# ZORA at the nucleus: the power law, the lower bound and the s orbitals of gold

**Lecturer:** We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in bohr, energies in hartree, and $c=1/\alpha$ = 137.036. One electron has a potential energy $V$ that vanishes at infinity, and its energy $E$ excludes the rest energy. Eliminating the small component from the Dirac equation gives

$$\left[\boldsymbol\sigma\cdot\mathbf p\,\frac{c^2}{2c^2+E-V}\,\boldsymbol\sigma\cdot\mathbf p+V\right]\psi=E\psi ,$$

with $\mathbf p=-i\nabla$ and the Pauli matrices $\boldsymbol\sigma$. Dropping $E$ from the denominator defines the zeroth-order regular approximation, ZORA. Its two-component and scalar Hamiltonians are

$$H=\boldsymbol\sigma\cdot\mathbf p\,K\,\boldsymbol\sigma\cdot\mathbf p+V,\qquad H^{\rm sc}=\mathbf p\cdot K\,\mathbf p+V,\qquad K=\frac{c^2}{2c^2-V}.$$

Unless a problem says otherwise, the nucleus is a fixed point charge, $V=-Z/r$, with $0<Z\alpha<1$. Then

$$K=\frac{r}{2(r+r_c)},\qquad \frac1K=2+\frac{Z}{c^2r},\qquad r_c=\frac{Z}{2c^2}. \tag{1}$$

For $r\gg r_c$ the factor $K$ tends to the nonrelativistic value $1/2$. For $r\ll r_c$ it approaches $c^2r/Z$, and at every radius $K\le c^2r/Z$.

## Problem 1. The radial problem

*Reduce both Hamiltonians to radial equations, and write their energies as integrals over the radial function and its first derivative.*

### Solution

**Student:** $K$ is a scalar and $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$. Why should the two Hamiltonians differ at all?

**Lecturer:** Because $\mathbf p$ does not commute with $K$. Use $\sigma_i\sigma_j=\delta_{ij}+i\epsilon_{ijk}\sigma_k$ and $\nabla K=K'\,\mathbf r/r$, where a prime means $d/dr$. With $\mathbf L=\mathbf r\times\mathbf p$,

$$\boldsymbol\sigma\cdot\mathbf p\,K\,\boldsymbol\sigma\cdot\mathbf p=\mathbf p\cdot K\mathbf p+\frac{K'}{r}\,\boldsymbol\sigma\cdot\mathbf L .$$

Write $\psi=R(r)\,\Omega_{\kappa m}$, with a normalised spin-angular function of orbital angular momentum $l$ and total angular momentum $j$. Our convention is $\kappa=-(l+1)$ for $j=l+\tfrac12$ and $\kappa=l$ for $j=l-\tfrac12$. In both cases $l(l+1)=\kappa(\kappa+1)$, and $\boldsymbol\sigma\cdot\mathbf L$ has the eigenvalue $j(j+1)-l(l+1)-\tfrac34=-(\kappa+1)$. Hence

$$-\frac{1}{r^2}\left(r^2KR'\right)'+\left[\frac{l(l+1)K}{r^2}-\eta\,\frac{(\kappa+1)K'}{r}+V\right]R=ER, \tag{2}$$

with $\eta=1$ for two-component and $\eta=0$ for scalar ZORA. For s orbitals $\kappa=-1$, so the two equations coincide.

**Student:** The $K'$ term can have either sign. How can you treat the whole derivative part as a positive kinetic energy?

**Lecturer:** It factorises. Put $P=rR$, which we may take real because (2) has real coefficients. For $\eta=1$ the equation becomes

$$-(KP')'+\left[\frac{\kappa(\kappa+1)K}{r^2}-\frac{\kappa K'}{r}+V\right]P=EP,$$

which is the expanded form of

$$-\left(\frac{d}{dr}-\frac{\kappa}{r}\right)K\left(\frac{d}{dr}+\frac{\kappa}{r}\right)P+VP=EP .$$

Multiply by a $P$ that vanishes near both ends of the range and integrate by parts. The mean energy is $Q/N$, where $N=\int_0^\infty P^2\,dr$ and $Q$ is

$$Q_\kappa=\int_0^\infty\left[K\left(P'+\frac{\kappa P}{r}\right)^2-\frac{Z}{r}P^2\right]dr. \tag{3}$$

The kinetic part is a weighted square. The scalar equation is the $\kappa=-1$ equation plus a centrifugal term, so

$$Q^{\rm sc}_l=Q_{-1}+l(l+1)\int_0^\infty\frac{KP^2}{r^2}\,dr. \tag{4}$$

**Student:** The potential is singular at the origin, so you still owe me a boundary condition.

**Lecturer:** We take (3) and (4) as the definition of the energy for all *admissible* functions, those with

$$\int_0^\infty\left(KP'^2+\frac{P^2}{r}+P^2\right)dr<\infty. \tag{5}$$

Kinetic and potential energy are then separately finite. Near the origin $(P^2)'=2(\sqrt r\,P')(P/\sqrt r)$ is integrable by the Cauchy–Schwarz inequality, so $P^2$ has a limit there. That limit is zero, since otherwise $\int P^2/r\,dr$ would diverge. At large $r$ both $P$ and $P'$ are square-integrable, so $P$ vanishes at infinity too.

## Problem 2. The power law at the nucleus

*Find the exponent $s$ in $R\sim r^s$ as $r\to0$ for both Hamiltonians.*

### Solution

**Student:** In the Schrödinger equation the kinetic terms go as $r^{s-2}$ and the Coulomb term as $r^{s-1}$, so the exponent does not involve $Z$. Why should it now?

**Lecturer:** The factor $K\to c^2r/Z$ raises the kinetic terms by one power, to the same order as the Coulomb term. The origin is a regular singular point of (2), so Frobenius's method applies. Insert $R=r^s(1+a_1r+\dots)$. The term $ER$ is of order $r^s$, and the terms of order $r^{s-1}$ give

$$-\frac{c^2}{Z}\left[s(s+2)-l(l+1)+\eta(\kappa+1)\right]-Z=0 .$$

Since $Z/c=Z\alpha$, this reads

$$(s+1)^2=l(l+1)+1-\eta(\kappa+1)-(Z\alpha)^2 .$$

For $\eta=1$ we have $\kappa(\kappa+1)+1-(\kappa+1)=\kappa^2$. The positive roots for $s+1$ are therefore

$$s=\sqrt{\kappa^2-(Z\alpha)^2}-1\qquad\text{(two-component)}, \tag{6}$$

$$s=\sqrt{l(l+1)+1-(Z\alpha)^2}-1\qquad\text{(scalar)}. \tag{7}$$

We abbreviate $\gamma_\kappa=\sqrt{\kappa^2-(Z\alpha)^2}$ and $\gamma=\gamma_{\pm1}=\sqrt{1-(Z\alpha)^2}$.

**Student:** You discarded the negative root too quickly. For $|\kappa|=1$ it gives $P\sim r^{-\gamma}$, which is square-integrable at the origin when $\gamma<1/2$, that is, for $Z\alpha>\sqrt3/2$.

**Lecturer:** In that range normalisation does not decide, but (5) does. The integral of $P^2/r$ becomes $\int r^{-2\gamma-1}dr$, which diverges for every $\gamma>0$. The same argument removes the negative root for every other $\kappa$ or $l$.

For $|\kappa|=1$, and for scalar $l=0$, the retained exponent is $s=\gamma-1$, between $-1$ and $0$. The orbital diverges at the nucleus while its energy stays finite. For $|\kappa|\ge2$, and for scalar $l\ge1$, the square root exceeds 1 and the orbital vanishes there.

**Student:** Then the nonrelativistic limit looks wrong. For scalar $l=1$ and $Z\alpha\to0$, equation (7) gives $\sqrt3-1$ instead of $1$.

**Lecturer:** The limits $r\to0$ and $c\to\infty$ do not commute. The power law used $r\ll r_c$, and $r_c$ shrinks to zero as $c\to\infty$. At fixed $r>0$ we have $K\to1/2$ and $K'\to0$, so (2) does become the radial Schrödinger equation.

## Problem 3. The lower bound

*Show that for $Z\alpha<1$ the spectra of both Hamiltonians lie above $-2c^2$, and find the lowest level.*

### Solution

**Student:** I doubt that a bound exists. Squeeze an orbital to a size $\ell\ll r_c$. Its kinetic energy scales as $K/\ell^2\sim c^2/(Z\ell)$ and its potential energy as $-Z/\ell$. The kinetic energy has lost its extra power of $1/\ell$.

**Lecturer:** So the coefficients decide, and we can compare them by completing a square. For a real constant $w$, equation (1) gives

$$K\left(P'+\frac{\kappa P}{r}+\frac{wP}{K}\right)^2=K\left(P'+\frac{\kappa P}{r}\right)^2+w\,(P^2)'+\left(2\kappa w+\frac{Zw^2}{c^2}\right)\frac{P^2}{r}+2w^2P^2 .$$

The term $w(P^2)'$ integrates to zero because an admissible $P$ vanishes at both ends. The $1/r$ term reproduces the Coulomb attraction if

$$2\kappa w+\frac{Zw^2}{c^2}=-Z,\qquad\text{that is,}\qquad w=\frac{c^2}{Z}\left(-\kappa\pm\gamma_\kappa\right).$$

Both roots are real for $Z\alpha<1$. With $Z^2=c^2(\kappa^2-\gamma_\kappa^2)$, the root of smaller modulus is

$$w_\kappa=-\operatorname{sgn}(\kappa)\,\frac{Z}{|\kappa|+\gamma_\kappa}.$$

Integration now gives, for every admissible $P$,

$$Q_\kappa+2w_\kappa^2N=\int_0^\infty K\left(P'+\frac{\kappa P}{r}+\frac{w_\kappa P}{K}\right)^2dr\ \ge\ 0. \tag{8}$$

Thus $Q_\kappa/N\ge-2w_\kappa^2$. The denominator $|\kappa|+\gamma_\kappa$ grows with $|\kappa|$, so the lowest of these bounds belongs to $|\kappa|=1$. The Hamiltonian does not couple different $\kappa$ or $m$, and the energy of a general state is a weighted mean of the energies of its components. Therefore

$$E\ \ge\ E_0=-\frac{2Z^2}{(1+\gamma)^2}=-2c^2\,\frac{1-\gamma}{1+\gamma}\ >\ -2c^2 . \tag{9}$$

The last inequality holds because $0<\gamma<1$. By (4), $Q_l^{\rm sc}\ge Q_{-1}$, so scalar ZORA obeys the same bound.

**Student:** You threw away a positive integral. The lowest level could lie far above $E_0$.

**Lecturer:** The integral can be made to vanish. For $\kappa=-1$ we have $w_{-1}=Z/(1+\gamma)$ and $Zw_{-1}/c^2=1-\gamma$. The bracket in (8) is zero when

$$\frac{P'}{P}=\frac1r-2w_{-1}-\frac{1-\gamma}{r}=\frac{\gamma}{r}-2w_{-1}.$$

The solution is

$$P_0=r^\gamma e^{-\lambda r},\qquad R_0=r^{\gamma-1}e^{-\lambda r},\qquad\lambda=\frac{2Z}{1+\gamma}. \tag{10}$$

This function is admissible and has the energy $E_0$, so it is the 1s ground state of both Hamiltonians. Its exponent at the nucleus agrees with (6) and (7). As $c\to\infty$ we have $\gamma\to1$, and we recover $\lambda=Z$ and $E_0=-Z^2/2$.

## Problem 4. The condition on the charge

*Show that the constant $-2c^2$ cannot be raised if it is to serve for all $Z\alpha<1$, and that no lower bound exists for $Z\alpha>1$.*

### Solution

**Lecturer:** As $Z\alpha\to1$ from below, $\gamma\to0$ and the level $E_0$ tends to $-2c^2$. Any higher constant is therefore undercut by some $Z\alpha<1$.

**Student:** For $Z\alpha>1$ your $w_{-1}$ is complex. That defeats your proof, but it does not show that the energy is unbounded.

**Lecturer:** A family of trial functions shows it. Take $\kappa=-1$ and $P=r^ae^{-\beta r}$ with $a>0$ and $\beta>0$, and let $J=\int_0^\infty P^2/r\,dr$. The recurrence $\Gamma(x+1)=x\Gamma(x)$ of the gamma function gives

$$N=\frac{a}{\beta}J,\qquad\int_0^\infty rP^2\,dr=\frac{a(2a+1)}{2\beta^2}J .$$

Since $P'-P/r=(a-1-\beta r)P/r$,

$$\int_0^\infty r\left(P'-\frac Pr\right)^2dr=\left[(a-1)^2-2a(a-1)+\frac{a(2a+1)}{2}\right]J=\left(1+\frac a2\right)J .$$

Now use $K\le c^2r/Z$ in (3):

$$\frac{Q_{-1}}{N}\le\frac{\beta c^2}{aZ}\left[1+\frac a2-(Z\alpha)^2\right].$$

For $Z\alpha>1$ choose $a<2[(Z\alpha)^2-1]$. The bracket is negative, and the energy goes to $-\infty$ as $\beta\to\infty$. This is the collapse that your scaling argument suggested. It occurs for both Hamiltonians, because the trial function is an s orbital.

## Problem 5. Screening

*Let $Z\alpha<1$ and let $V$ be a fixed local potential with $-Z/r\le V\le0$. Show that (9) remains a lower bound. Show that (6) and (7) still hold if $V=-Z/r+U(r)$, where $U$ is a convergent power series in $r$ near the origin.*

### Solution

**Student:** Screening raises the potential energy, but $V$ also sits inside $K$. Could the kinetic energy fall by more than the potential energy rises?

**Lecturer:** The two move in the same direction. In three dimensions the energy of a normalised trial function is

$$\int\left(K\,|\boldsymbol\sigma\cdot\mathbf p\,\psi|^2+V|\psi|^2\right)d^3r,$$

with $|\nabla\psi|^2$ in place of $|\boldsymbol\sigma\cdot\mathbf p\,\psi|^2$ for scalar ZORA. For $V\le0$,

$$\frac{\partial K}{\partial V}=\frac{c^2}{(2c^2-V)^2}>0 .$$

Raising $V$ above $-Z/r$ therefore lowers neither term. Each admissible trial function has at least its energy in the bare Coulomb field, and that is at least $E_0$.

**Student:** An outer electron sees a screened charge. Surely its exponent should contain an effective $Z$.

**Lecturer:** The exponent is fixed at $r\to0$, where

$$K=\frac{c^2r}{Z+(2c^2-U)\,r}\to\frac{c^2r}{Z}$$

with the full nuclear charge. The extra term $UR$ in (2) is of order $r^s$, like $ER$. Neither enters the terms of order $r^{s-1}$, so the exponent depends on neither the screening nor the orbital energy.

## Problem 6. The s orbitals of gold

*Model gold by a point nucleus with $Z$ = 79. Find the exponents of the s and p orbitals and the lower bound. For the unscreened 1s orbital, find how much the region $r<r_c$ contributes to the norm and to the potential energy.*

### Solution

**Lecturer:** Here $Z\alpha$ = 0.5765, $\gamma$ = 0.8171 and $r_c$ = 0.00210 bohr. Equations (6) and (7) give:

| Orbital | Hamiltonian | Quantum number | Exponent $s$ |
|---|---|---|---|
| s | both | $\kappa=-1$, $l=0$ | -0.1829 |
| p$_{1/2}$ | two-component | $\kappa=1$ | -0.1829 |
| p$_{3/2}$ | two-component | $\kappa=-2$ | 0.9151 |
| p | scalar | $l=1$ | 0.6333 |

The p$_{1/2}$ orbital diverges like an s orbital, whereas the scalar p orbital vanishes at the nucleus. In a screened potential of the kind in Problem 5, the orbitals from 1s to 6s all share the first exponent. As $r\to0$, each grows by a factor of 1.52 for every tenfold decrease of $r$.

No level of this model lies below $E_0$ = −3780.3 hartree, which is above $-2c^2$ = −37558 hartree. The unscreened 1s orbital attains $E_0$, with $\lambda$ = 86.95 bohr$^{-1}$.

**Student:** That is a weak divergence in a small region. Does it affect the energy?

**Lecturer:** From (10), $\lambda r_c=(Z\alpha)^2/(1+\gamma)=1-\gamma$, so

$$\frac{R_0'}{R_0}=-\lambda\left(1+\frac{r_c}{r}\right).$$

Inside $r_c$ the power law contributes more to the slope than the exponential does. Define the regularised incomplete gamma function

$$G(a,x)=\frac{1}{\Gamma(a)}\int_0^xt^{a-1}e^{-t}\,dt .$$

Substitute $t=2\lambda r$ in the integrals of $P_0^2$ and $P_0^2/r$. The region $r<r_c$ holds the fraction $G(2\gamma+1,2\lambda r_c)$ of the norm, which is 1.41 percent. It supplies the fraction $G(2\gamma,2\lambda r_c)$ of the potential energy, which is 10.5 percent.

## Problem 7. Basis exponents for gold

*Represent the power $r^{\gamma-1}$ by Gaussians $e^{-\zeta r^2}$ and remove all exponents above $\zeta_m$. For the unscreened 1s orbital of the gold model, find how the energy and the density at the nucleus depend on $\zeta_m$. Which $\zeta_m$ brings the energy within 0.001 hartree of $E_0$?*

### Solution

**Student:** Gaussians with huge exponents sit where $K$ is nearly zero. Won't they produce spurious deep levels?

**Lecturer:** Any finite sum of Gaussians for $R$ gives an admissible $P$. If the matrix elements are those of (3), every eigenvalue in the basis is a value of $Q_{-1}/N$, and (9) keeps it at or above $E_0$.

**Student:** But such a sum is finite at the origin, so it cannot reproduce the divergence.

**Lecturer:** The divergence needs exponents without an upper limit. Put $\nu=(1-\gamma)/2$, here 0.0914. Euler's integral for the gamma function gives

$$r^{\gamma-1}=r^{-2\nu}=\frac{1}{\Gamma(\nu)}\int_0^\infty\zeta^{\nu-1}e^{-\zeta r^2}\,d\zeta .$$

Up to a constant factor, this is the leading term of every s orbital in Problem 6. A Gaussian has the width $\zeta^{-1/2}$, so it fits inside $r_c$ once $\zeta$ exceeds $r_c^{-2}$ = 2.26 × 10⁵ bohr$^{-2}$.

To isolate the effect of the largest exponent, we keep the factor $e^{-\lambda r}$ of (10) and cut the integral off at $\zeta_m$. Our trial function is

$$R_m=\frac{e^{-\lambda r}}{\Gamma(\nu)}\int_0^{\zeta_m}\zeta^{\nu-1}e^{-\zeta r^2}\,d\zeta=R_0\,f,\qquad f=G(\nu,\zeta_mr^2).$$

Its norm is $N_m=\int_0^\infty P_0^2f^2\,dr$. As $\zeta_m\to\infty$, $f$ rises to 1 at each $r>0$, and monotone convergence gives

$$N_m\to N_0=\frac{\Gamma(2\gamma+1)}{(2\lambda)^{2\gamma+1}} .$$

At the origin $R_m(0)=\zeta_m^\nu/\Gamma(\nu+1)$. The normalised density there is

$$\rho(0)=\frac{\zeta_m^{\,1-\gamma}}{4\pi\,\Gamma(\nu+1)^2N_m}, \tag{11}$$

which grows without limit.

**Student:** If the density does not converge, why should the energy?

**Lecturer:** Equation (8) weights the error with $K$, which vanishes at the nucleus. For $P=P_0f$ its bracket reduces to $P_0f'$, so the excess over $E_0$ is

$$\Delta E=\frac{1}{N_m}\int_0^\infty KP_0^2f'^2\,dr,\qquad f'=\frac{2\zeta_m^\nu}{\Gamma(\nu)}\,r^{2\nu-1}e^{-\zeta_mr^2}.$$

The powers of $r$ in $P_0^2f'^2$ cancel, because $2\gamma+4\nu-2=0$. Write $K=(c^2r/Z)/(1+r/r_c)$ and substitute $x=r\sqrt{\zeta_m}$:

$$\Delta E=\frac{c^2\,\zeta_m^{-\gamma}}{Z\,\Gamma(\nu)^2N_m}\int_0^\infty\frac{4x\,e^{-2x^2-2\lambda x/\sqrt{\zeta_m}}}{1+x/(r_c\sqrt{\zeta_m})}\,dx. \tag{12}$$

For $\zeta_m\gg r_c^{-2}$ and $\zeta_m\gg\lambda^2$ the integral tends to $\int_0^\infty4xe^{-2x^2}dx=1$. Hence

$$\Delta E\simeq A\,\zeta_m^{-\gamma},\qquad A=\frac{c^2(2\lambda)^{2\gamma+1}}{Z\,\Gamma(\nu)^2\,\Gamma(2\gamma+1)}. \tag{13}$$

For the gold model $A$ = 1.18 × 10⁶ in atomic units, and the three formulas give:

| $\zeta_m$ (bohr$^{-2}$) | $\rho(0)$ from (11) (bohr$^{-3}$) | $\Delta E$ from (12) (hartree) | $\Delta E$ from (13) (hartree) |
|---|---|---|---|
| 10⁶ | 5.93 × 10⁵ | 10.5 | 14.8 |
| 10⁸ | 1.38 × 10⁶ | 0.331 | 0.344 |
| 10¹⁰ | 3.20 × 10⁶ | 0.00796 | 0.00799 |
| 10¹² | 7.42 × 10⁶ | 1.85 × 10⁻⁴ | 1.85 × 10⁻⁴ |

In the range of (13), each tenfold reduction of $\Delta E$ takes a factor $10^{1/\gamma}$ = 16.7 in $\zeta_m$. An excess of 0.001 hartree is reached at $\zeta_m=(A/\Delta E)^{1/\gamma}$ = 1.3 × 10¹¹ bohr$^{-2}$.

**Student:** You never optimised the coefficients, and that last Gaussian is just 2.8 × 10⁻⁶ bohr wide. What if the nucleus is wider than that?

**Lecturer:** By the variational principle, optimising the coefficients cannot raise the energy. Equation (12) is thus an upper bound on the error of the best superposition of the functions $e^{-\lambda r-\zeta r^2}$ with $\zeta\le\zeta_m$.

For your second objection, replace the point by a uniformly charged sphere of assumed radius $r_n$ = 1.3 × 10⁻⁴ bohr. Inside it, with $u=r/r_n$,

$$V=-\frac{Z\,(3-u^2)}{2r_n},\qquad V+\frac Zr=\frac{Z}{2r}(1-u)^2(2+u)\ge0,$$

and outside it $V=-Z/r$. By Problem 5 the bound (9) still holds.

At the origin $K$ now has the positive value $K(0)=1/(2+3r_c/r_n)$ = 0.020, and $K'/r$ and $V$ are bounded. The leading terms of (2) are of order $r^{s-2}$ and give $s(s+1)=l(l+1)$, whose admissible root is $s=l$. The s orbitals of this sphere model are finite at the nucleus.

A Gaussian is narrower than the sphere once $\zeta$ exceeds $r_n^{-2}$ = 5.9 × 10⁷ bohr$^{-2}$, which is below the exponent we just found. The divergence $r^{\gamma-1}$ of the gold s orbitals and the convergence law (13) thus rest on the point nucleus, while the bound $E\ge E_0>-2c^2$ holds for both nuclear models, however large the basis exponents are.

The excess energy $\Delta E$ from (12), plotted against $\zeta_m$ for the unscreened 1s orbital of a point nucleus with $Z$ = 79, approaches the power law (13) from below and follows its slope $-\gamma$ once $\zeta_m\gg r_c^{-2}$. It falls to 0.001 hartree only far to the right of the mark at $r_n^{-2}$, where the tightest Gaussians are already much narrower than the assumed nuclear sphere.

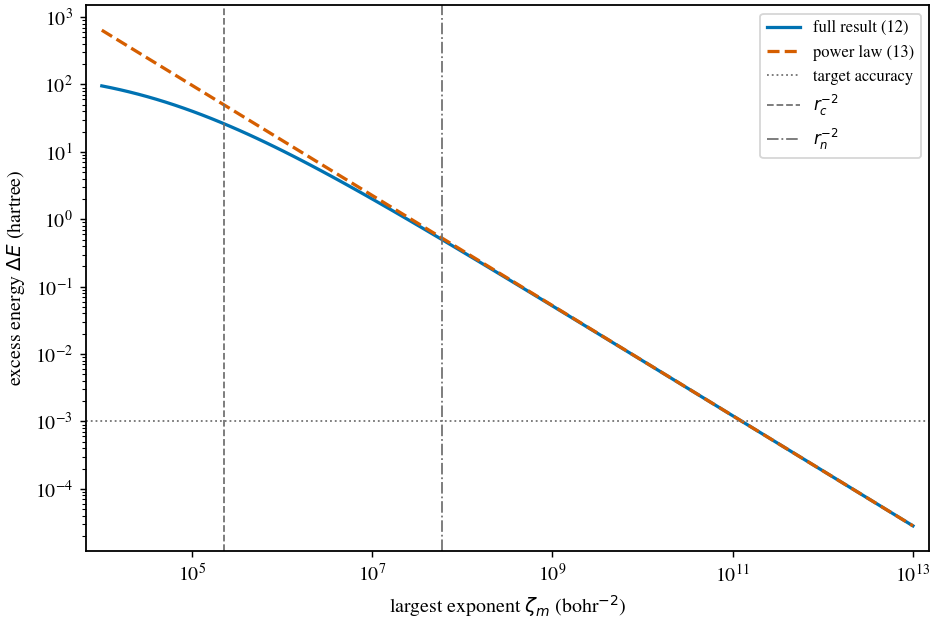

